# The loss width of an electron at a magnetic cusp

**Conventions.** Units are SI. An electron has mass $m$, charge $-e$ with $e>0$, and velocity $\mathbf u$, and it moves nonrelativistically. The wall is the plane $y=0$; it absorbs each electron that reaches it and emits none. The plasma fills $y>0$, and the region far from the wall is called the bulk. Straight, infinitely long rows of magnets run behind the wall along $z$, the axes $(x,y,z)$ are right-handed, and no field depends on $z$. Subscripts $i$ and $w$ mark the start of a flight and its end on the wall. Unless stated otherwise, the electron starts with speed $v$ and kinetic energy $W=mv^2/2$, the fields are static, and there are no collisions.

## Problem 1. Which field, and which length is $d$?

The rows alternate in polarity and lie a distance $d$ apart. Take the normal field on the wall to be the single harmonic $B_y(x,0)=-B_0\cos kx$, with $k=\pi/d$. Let $B_z=0$, let plasma currents contribute no field, and let the field vanish as $y\to\infty$. Find the vector potential and the field, and locate the cusps.

**Solution.** A divergence-free field in the $x$–$y$ plane derives from a vector potential $A(x,y)\,\hat{\mathbf z}$:

$$B_x=\frac{\partial A}{\partial y},\qquad B_y=-\frac{\partial A}{\partial x}. \tag{1}$$

Without currents, Ampère's law gives $\nabla^2A=0$. Integrating the wall condition gives $A(x,0)=(B_0/k)\sin kx$ plus a constant, which we set to zero. The harmonic function with this wall value that decays into the plasma is

$$A=\frac{B_0}{k}\,e^{-ky}\sin kx, \tag{2}$$

and therefore

$$B_x=-B_0e^{-ky}\sin kx,\qquad B_y=-B_0e^{-ky}\cos kx,\qquad |\mathbf B|=B_0e^{-ky}.$$

The cusps are the lines on the wall where the field is normal to it: $x=0,\pm d,\pm2d,\dots$

> **On $d$.** It is the distance from one cusp to the next, which has the opposite polarity. The period of the field is $2d$.

> **On $B_0$.** The magnitude of the field is $B_0$ all along the wall. A cusp is distinguished by the direction of the field and by $A=0$.

> **On $A$.** By (1), $A(x,0)=-\int_0^xB_y(x',0)\,dx'$. The wall value of $A$ is thus the magnetic flux, per unit length in $z$, that enters the wall between the cusp at the origin and the point $x$. A bound on $A$ is a bound on this flux.

## Problem 2. What is conserved, and does it need a slowly varying field?

Allow an electrostatic potential $\phi(x,y)$ in addition to the field (2). Find two constants of the motion from the Lorentz force.

**Solution.** The equation of motion is

$$m\frac{d\mathbf u}{dt}=-e\left(-\nabla\phi+\mathbf u\times\mathbf B\right).$$

Take the scalar product with $\mathbf u$. The magnetic term drops out, and $\mathbf u\cdot\nabla\phi=d\phi/dt$ along the path, so the energy

$$H=\tfrac12mu^2-e\phi \tag{3}$$

is constant. The $z$ component contains no electric force, because $\phi$ does not depend on $z$. With (1),

$$m\frac{du_z}{dt}=-e\,(u_xB_y-u_yB_x)=e\left(u_x\frac{\partial A}{\partial x}+u_y\frac{\partial A}{\partial y}\right)=e\frac{dA}{dt}.$$

The canonical momentum

$$P=mu_z-eA \tag{4}$$

is therefore constant as well.

> **On the Larmor radius.** We define $r_L=mv/(eB_0)$, with the full speed $v$ and the field at the wall. At depth $y$ the corresponding radius is $r_Le^{ky}$, which exceeds the field's scale length $1/k$ sufficiently far from the wall. An electron from the bulk therefore crosses a region where its orbit is not small on the scale of the field. The derivation of (3) and (4) made no assumption about the size of the orbit, so both hold through that region.

> **On the gauge.** A constant added to $A$ shifts $P$ by the same amount at both ends of a flight. It cancels from the relation $e(A_w-A_i)=m(u_{zw}-u_{zi})$, which is the form used below.

## Problem 3. Where can the electron strike, and what must "field-free bulk" mean?

Set $\phi=0$. An electron starts at $(x_i,y_i)$ in an arbitrary direction. Find a necessary condition on the point $x_w$ where it strikes the wall, and specialise it to a start in the bulk.

**Solution.** By (3) the speed stays equal to $v$, so $u_z$ lies between $-v$ and $v$ at every instant. Two values of $u_z$ then differ by at most $2v$, and (4) gives, at each point of the path,

$$e\,|A-A_i|=m\,|u_z-u_{zi}|\le2mv. \tag{5}$$

Insert (2) at the start and at the wall, and divide by $eB_0/k$:

$$\left|\sin kx_w-e^{-ky_i}\sin kx_i\right|\le s,\qquad s\equiv2kr_L=\frac{2\pi r_L}{d}.$$

For an arbitrary starting abscissa, the triangle inequality gives

$$|\sin kx_w|\le s+e^{-ky_i}. \tag{6}$$

A start in the field-free bulk means the limit $y_i\to\infty$, in which $A_i=0$. Such an electron can strike the wall only where

$$\boxed{\ \left|\sin\frac{\pi x_w}{d}\right|\le\frac{2\pi r_L}{d}\ } \tag{7}$$

> **On the bulk.** The condition $|\mathbf B|\ll B_0$ at the start does not suffice to reduce (6) to (7). The term $e^{-ky_i}$ has to be small compared with $s$, which may itself be small. Equivalently, the starting Larmor radius must satisfy $r_Le^{ky_i}\gg d/(2\pi)$.

> **On the logic.** Condition (7) is necessary for a strike. It excludes the rest of the wall without solving for an orbit, and it does not say how many electrons arrive in the part that remains. Some do arrive: an electron that moves along the line $x=0$ toward the wall has $\mathbf u\parallel\mathbf B$, feels no force, and strikes the cusp.

## Problem 4. Can the factor 2 be lowered?

Assume $s<1$ and $\phi=0$. Follow an electron that comes from the bulk in the plane $x=d/2$, midway between two cusps, with $u_x=0$ and $-v<u_{zi}<v$. Find its closest approach to the wall, and compare with (5).

**Solution.** In this plane $B_y=0$. The $x$ component of the force, $eu_zB_y$, vanishes, so the electron stays in the plane. Since $\sin kx=1$ there and $eB_0/m=v/r_L$, equation (4) reads

$$u_z=u_{zi}+\frac{v}{kr_L}\,e^{-ky}.$$

As the electron approaches the wall, $u_z$ rises steadily. The normal velocity follows from $u_y^2=v^2-u_z^2$ and first vanishes when $u_z=v$. The turning depth $y_t$ therefore obeys

$$e^{-ky_t}=kr_L\left(1-\frac{u_{zi}}{v}\right).$$

The right side is less than $s$, so the electron turns back before reaching the wall. At the turning point $eA=m(v-u_{zi})$, which comes arbitrarily close to $2mv$ as $u_{zi}\to-v$. No constant smaller than 2 can therefore stand in (5). In the same limit $y_t$ tends to

$$y_*=\frac{d}{\pi}\ln\frac1s. \tag{8}$$

> **On the origin of the 2.** It represents a reversal of $u_z$ from $-v$ to $+v$. An electron at normal incidence has $u_{zi}=0$, can gain no more than $mv$ of momentum along $z$, and turns farther from the wall, at $y_*+(d/\pi)\ln2$.

> **On the thickness of the magnetic layer.** By (8), $e^{-ky_i}=s\,e^{-k(y_i-y_*)}$. The bulk of Problem 3 thus begins where $y_i-y_*$ is large compared with $d/\pi$.

## Problem 5. From the inequality to a width

Find the full width of the strip that (7) allows around one cusp. Obtain its form for $r_L\ll d$ and bound the error of that form.

**Solution.** Consider the cell $|x|\le d/2$, in which $\sin kx$ increases monotonically. For $s<1$, condition (7) is equivalent to $|x_w|\le(d/\pi)\arcsin s$. Define the loss width $w$ as the full width of the smallest strip, centred on the cusp, that contains all strike points in the cell. Then

$$w\le w_{\max}=\frac{2d}{\pi}\arcsin\frac{2\pi r_L}{d}. \tag{9}$$

With $\arcsin s=s+s^3/6+O(s^5)$ and $(2d/\pi)s=4r_L$,

$$w_{\max}=4r_L\left[1+\frac{2\pi^2}{3}\left(\frac{r_L}{d}\right)^2+O\!\left(\frac{r_L^4}{d^4}\right)\right].$$

To bound the error, write $\arcsin s=\int_0^s(1-t^2)^{-1/2}dt$. The integrand lies between 1 and $(1-s^2)^{-1/2}$, so

$$4r_L\le w_{\max}\le\frac{4r_L}{\sqrt{1-s^2}}. \tag{10}$$

To leading order in $r_L/d$, the full loss width of collisionless electrons from a field-free bulk therefore satisfies

$$\boxed{\ w\le4r_L=\frac{4\sqrt{2mW}}{eB_0}\ } \tag{11}$$

> **On "at most".** By (10), $w_{\max}$ approaches $4r_L$ from above. At finite $r_L/d$ the bound is (9), and (11) is its limit.

> **On the spacing.** The spacing $d$ has dropped out of (11), but it remains in the fraction of the wall that is open to strikes, $w_{\max}/d=(2/\pi)\arcsin s$. At $d=2\pi r_L$ neighbouring strips touch, and for smaller $d$ condition (7) excludes nothing.

## Problem 6. Why four radii, when an orbit is two radii across?

For $r_L\ll d$ and $\phi=0$, split the strike coordinate into a part fixed by the start and a part due to gyration.

**Solution.** Within the allowed strip $|kx|\ll1$, so to leading order $A=B_0x$ on the wall. Introduce the cyclotron frequency $\omega_c=eB_0/m$ and the constant length $X=-P/(eB_0)$. Equation (4), evaluated in the bulk and on the wall, gives

$$X=-\frac{u_{zi}}{\omega_c},\qquad x_w=X+\frac{u_{zw}}{\omega_c}.$$

To identify $X$, use the field at the cusp, $\mathbf B=-B_0\hat{\mathbf y}$, as a locally uniform field. The transverse equations of motion are $du_x/dt=-\omega_cu_z$ and $du_z/dt=\omega_cu_x$. With a suitable origin of time and a radius $\rho\le r_L$, their solution is

$$x=X+\rho\cos\omega_ct,\qquad u_z=\omega_c\rho\cos\omega_ct.$$

Thus $X$ is the $x$ coordinate of the centre of gyration. Since $|u_{zi}|\le v$, the centres lie in the band $|X|\le r_L$, of full width $2r_L$. Gyration adds at most $r_L$ on each side, and the sum is $4r_L$.

> **On the edges.** The value $x_w=2r_L$ requires both $u_{zi}=-v$ and $u_{zw}=v$. The normal velocity then vanishes at both ends of the flight, so the edges of the strip correspond to grazing motion.

## Problem 7. What does a sheath change?

Let $\phi(x,y)$ vanish in the bulk and equal $-V$ on the whole wall, with $V\ge0$. Its shape in between is arbitrary. For $s<1$, find the new bound on the width.

**Solution.** By (3), the kinetic energy on arrival is $W-eV$. No electron arrives if $eV>W$. Otherwise the speed at the wall is

$$v_w=\eta v,\qquad\eta=\sqrt{1-\frac{eV}{W}}.$$

Equation (4) is unchanged by $\phi$. With $A_i=0$, $|u_{zi}|\le v$ and $|u_{zw}|\le\eta v$, it gives $e|A_w|\le mv(1+\eta)$. Dividing by $eB_0/k$ yields $|\sin kx_w|\le s(1+\eta)/2$, and hence

$$w\le w_V=\frac{2d}{\pi}\arcsin\frac{s(1+\eta)}{2}. \tag{12}$$

For $r_L\ll d$ this becomes $w_V=2r_L(1+\eta)$.

> **On the shape of the potential.** The derivation used the two end values of $\phi$ and nothing about the thickness of the sheath. Since $\eta\le1$, we have $w_V\le w_{\max}$, so (9) remains a valid bound in front of a repelling wall.

> **On the threshold.** As $eV\to W$, the leading-order bound tends to $2r_L$. The barrier reduces the gyration term $u_{zw}/\omega_c$ of Problem 6 and leaves the term $-u_{zi}/\omega_c$ untouched.

## Problem 8. Is the width of the strip the width that sets the loss rate?

Let the electrons that leave the bulk for the wall form the incoming half of a uniform, isotropic distribution of density $n$ and speed $v$. Assume a steady state, no sources outside the bulk, $s<1$, and the potential of Problem 7 with $eV\le W$. Bound the flux density $\Gamma(x)$ on the wall and the loss per cusp.

**Solution.** The bulk distribution, normalised to $\int f\,d^3u=n$, is

$$f=\frac{nm}{4\pi v}\,\delta(H-W).$$

By Liouville's theorem, $f$ is constant along a collisionless trajectory. Trace an arrival at the wall backward in time. If the trajectory comes from the bulk, $f$ has the value above; otherwise $f=0$.

In the integral $\Gamma=\int|u_y|\,f\,d^3u$ over arriving velocities, put $|u_y|\,du_y=dH/m$ at fixed $u_x$ and $u_z$. The delta function then integrates out and leaves

$$\Gamma(x)=\frac{n}{4\pi v}\,\Sigma(x),$$

where $\Sigma(x)$ is the area in the $(u_x,u_z)$ plane occupied by arrivals from the bulk. With no magnetic field and no barrier, this area is $\pi v^2$ and $\Gamma=nv/4$, which is also the flux density leaving the bulk.

An occupied point must meet two conditions. Energy conservation confines it to the disc $u_x^2+u_z^2\le\eta^2v^2$. Conservation of $P$ requires $|u_z-eA_w/m|=|u_{zi}|\le v$, that is,

$$kr_L\left(\frac{u_z}{v}-1\right)\le\sin kx\le kr_L\left(\frac{u_z}{v}+1\right). \tag{13}$$

To integrate $\Sigma$ over one cell, integrate over $x$ first, at a fixed point of the disc. Condition (13) admits an interval of $\sin kx$ of length $s$, and this interval lies within $|\sin kx|\le s$. There $\cos kx\ge\sqrt{1-s^2}$, so the interval of $x$ is no longer than $2r_L/\sqrt{1-s^2}$. Multiplying by the area of the disc gives

$$\int_{-d/2}^{d/2}\Gamma\,dx\le\frac{n}{4\pi v}\,\pi\eta^2v^2\,\frac{2r_L}{\sqrt{1-s^2}}.$$

Define the flux-equivalent width $w_\Gamma$ by equating the left side to $(nv/4)\,w_\Gamma$. Then

$$w_\Gamma\le\frac{2r_L}{\sqrt{1-s^2}}\left(1-\frac{eV}{W}\right). \tag{14}$$

The ratio $w_\Gamma/d$ is the fraction of the incoming electrons that the wall absorbs.

> **On the two widths.** For $V=0$ and $r_L\ll d$, the strikes lie within $4r_L$, but the loss is at most that through a fully open strip of width $2r_L$. As $eV\to W$, the bound (14) tends to zero although (12) does not.

> **On the profile.** For $V=0$, put $\xi=|\sin kx|/(kr_L)$. Condition (13) keeps the part of the disc on one side of a chord, so for $0\le\xi\le2$ we have $\Gamma\le(nv/4)\,G(\xi)$, with
>
> $$G(\xi)=\frac2\pi\int_{\xi-1}^1\sqrt{1-t^2}\,dt=\frac{\arccos(\xi-1)-(\xi-1)\sqrt{\xi(2-\xi)}}{\pi}.$$
>
> This envelope falls from 1 at the cusp through $1/2$ at $\xi=1$ to 0 at the edge. Because $G(\xi)+G(2-\xi)=1$, its mean over $0\le\xi\le2$ is $1/2$, which is the ratio of the two widths.

How much flux can reach each part of the strip? The plot shows the envelope of $\Gamma$ across one cusp at fixed $W$: the curve $G(\xi)$ for $V=0$, and the same chord construction on the smaller disc of radius $\eta v$ for $eV=W/4$ and $eV=3W/4$. For $r_L\ll d$ the envelope without a barrier is $4r_L$ wide at its base but only $2r_L$ wide at half height; a barrier lowers the peak to $1-eV/W$ and narrows the base to $2r_L(1+\eta)$, while the width at half height stays the same.

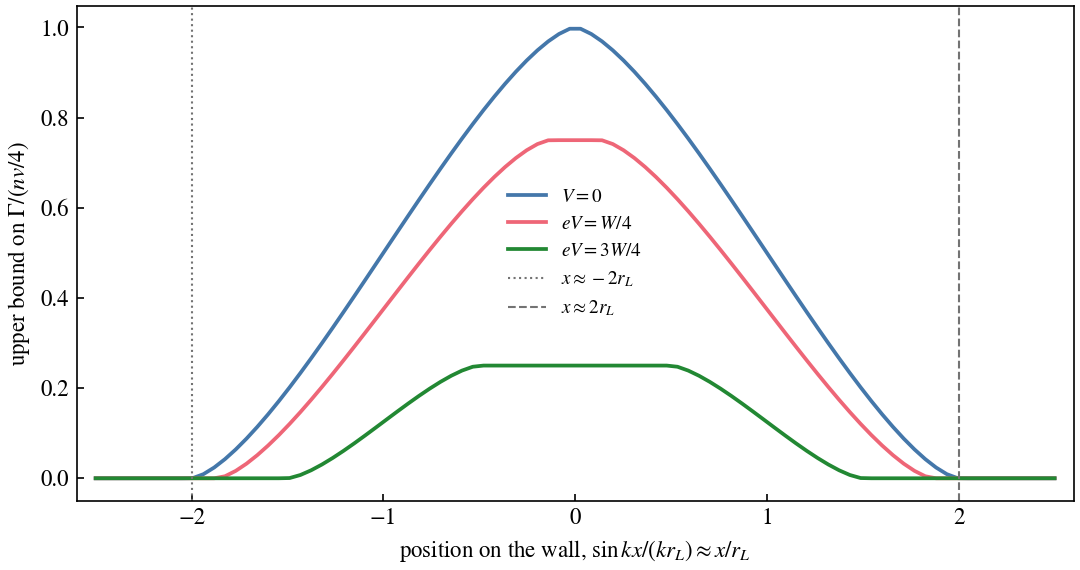

## Problem 9. What do collisions and a microwave field do to the argument?

Set the static potential to zero and treat two cases separately.

(a) After leaving the bulk, the electron undergoes $N$ instantaneous collisions, none of which raises its speed.

(b) The electron is collisionless, but a wave is present. The wave is described by potentials independent of $z$, and its $E_z$ oscillates at angular frequency $\omega$ with an amplitude nowhere above $E_1$. The electron's speed is at most $v$ at the start and at the wall.

**Solution.** (a) A collision leaves the position, and hence $A$, unchanged. It changes $u_z$ by at most $2v$ and so changes $P$ by at most $2mv$. Starting from $|P|\le mv$, the electron arrives with $|P|\le(2N+1)mv$. Then $e|A_w|\le|P|+mv\le2(N+1)mv$, or

$$|\sin kx_w|\le(N+1)\,s. \tag{15}$$

A strike midway between two cusps therefore requires $N\ge1/s-1$.

(b) Let $\tilde A(x,y,t)$ be the $z$ component of the wave's vector potential. Then $E_z=-\partial\tilde A/\partial t$, and we may take $|\tilde A|\le E_1/\omega$. The electric force supplies the partial time derivative that completes the total derivative in Problem 2:

$$m\frac{du_z}{dt}=e\left(\frac{\partial}{\partial t}+u_x\frac{\partial}{\partial x}+u_y\frac{\partial}{\partial y}\right)(A+\tilde A).$$

Thus $mu_z-e(A+\tilde A)$ is conserved. Comparing the two ends of the flight gives $e|A_w-A_i|\le2mv+2eE_1/\omega$. With $v_q=eE_1/(m\omega)$, the steps that led to (6) now give

$$|\sin kx_w|\le s\left(1+\frac{v_q}{v}\right)+e^{-ky_i}. \tag{16}$$

> **On "collisionless".** A collision in the bulk occurs at $A=0$ and leaves $|P|\le mv$. It starts a new flight to which (7) applies. The premise concerns the last flight from the bulk to the wall, whatever happened before it.

> **On heating.** The wave may change the electron's energy along the way. Equation (16) needs the speeds at the two ends and the symmetry along $z$; it does not need energy conservation in between.

## Problem 10. Microwave-heated electrons in a chlorine source

Electrons in a chlorine source have been heated by microwaves to $W$ = 200 eV. The field at the wall is $B_0$ = 0.1 T. Model the wall by (2), with an assumed spacing $d$ = 4 cm. Results that depend on assumed parameters belong to this model.

(a) Bound the loss width for electrons that come from the bulk and meet no wave or electric field on their last flight.

(b) Find the thickness $y_*$ of the magnetic layer, and the bound for an assumed starting depth $y_i$ = 10 cm.

(c) Bound the absorbed fraction of an isotropic incoming flux, without a barrier and with an assumed barrier $V$ = 50 V.

(d) Represent the chlorine by an ideal model gas of stationary targets, with an assumed pressure $p$ = 0.1 Pa, an assumed temperature $T$ = 400 K and an assumed total cross-section $\sigma$ = 5 Å$^2$. Find the chance of a collision-free flight over an assumed path length $\ell$ = 10 cm, and the effect of collisions on the bound.

(e) Add a wave as in Problem 9, with an assumed frequency of 2.45 GHz and an assumed amplitude $E_1$ = 100 V/cm. Compare an electron from the bulk with one released at the cyclotron resonance.

**Solution.** (a) The speed is $v=\sqrt{2W/m}$ = 8.39 × 10⁶ m/s, and the Larmor radius at the wall is $r_L$ = 0.477 mm. Hence $s$ = 0.0749. By (7), strikes are confined to within 0.955 mm of a cusp line.

The limiting form (11) gives $4r_L$ = 1.908 mm, and the full bound (9) gives $w_{\max}$ = 1.909 mm. The strips cover 4.77 % of the wall. Halving the spacing changes $w_{\max}$ to 1.915 mm and raises the covered fraction to 9.57 %. The strips would touch at $d=2\pi r_L$ = 3.00 mm.

(b) Equation (8) gives $y_*$ = 3.30 cm. At the assumed starting depth $e^{-ky_i}$ = 3.88 × 10⁻⁴, which is 0.52 % of $s$. Replacing $s$ in (9) by the right side of (6) raises the bound on the width to 1.919 mm.

(c) Without a barrier, (14) gives $w_\Gamma\le$ 0.956 mm, so the wall absorbs at most 2.39 % of the incoming electrons. With the barrier, $\eta$ = 0.866. The strike width (12) falls to $w_V$ = 1.78 mm. The flux-equivalent width is then at most 0.717 mm, and the absorbed fraction at most 1.79 %.

(d) With Boltzmann's constant $k_B$, the gas density is $n_g=p/(k_BT)$ = 1.81 × 10¹⁹ m$^{-3}$. The mean free path is $\lambda=1/(n_g\sigma)$ = 1.10 m. For independent collisions, a path of length $\ell$ is free of them with probability $e^{-\ell/\lambda}$ = 0.91. The gas sets this probability; none of its properties enters (9).

For an electron that collides once after leaving the bulk, (15) allows a width $(2d/\pi)\arcsin2s$ = 3.83 mm. A strike midway between two cusps requires at least 13 collisions.

(e) The wave gives $v_q$ = 1.14 × 10⁵ m/s, or 1.36 % of $v$. For an electron from the bulk whose kinetic energy is at most $W$ at both ends of the flight, (16) allows a width of 1.94 mm.

The cyclotron frequency equals $\omega$ where the field is $B_r=m\omega/e$ = 0.0875 T. This is less than $B_0$, so the resonance lies in the plasma, at the depth $y_r=(d/\pi)\ln(B_0/B_r)$ = 1.70 mm, inside the magnetic layer. For electrons released at arbitrary points of that plane, the last term of (16) is $B_r/B_0$ = 0.875. The right side of (16) becomes 0.951, and the allowed strips cover 80 % of the wall. The narrow bound is thus a consequence of starting where $A=0$.

For the 200 eV electrons that do start there and fly to the 0.1 T wall without collisions or wave fields, the full loss width at each cusp is at most $4r_L$ = 1.91 mm, to leading order in $r_L/d$.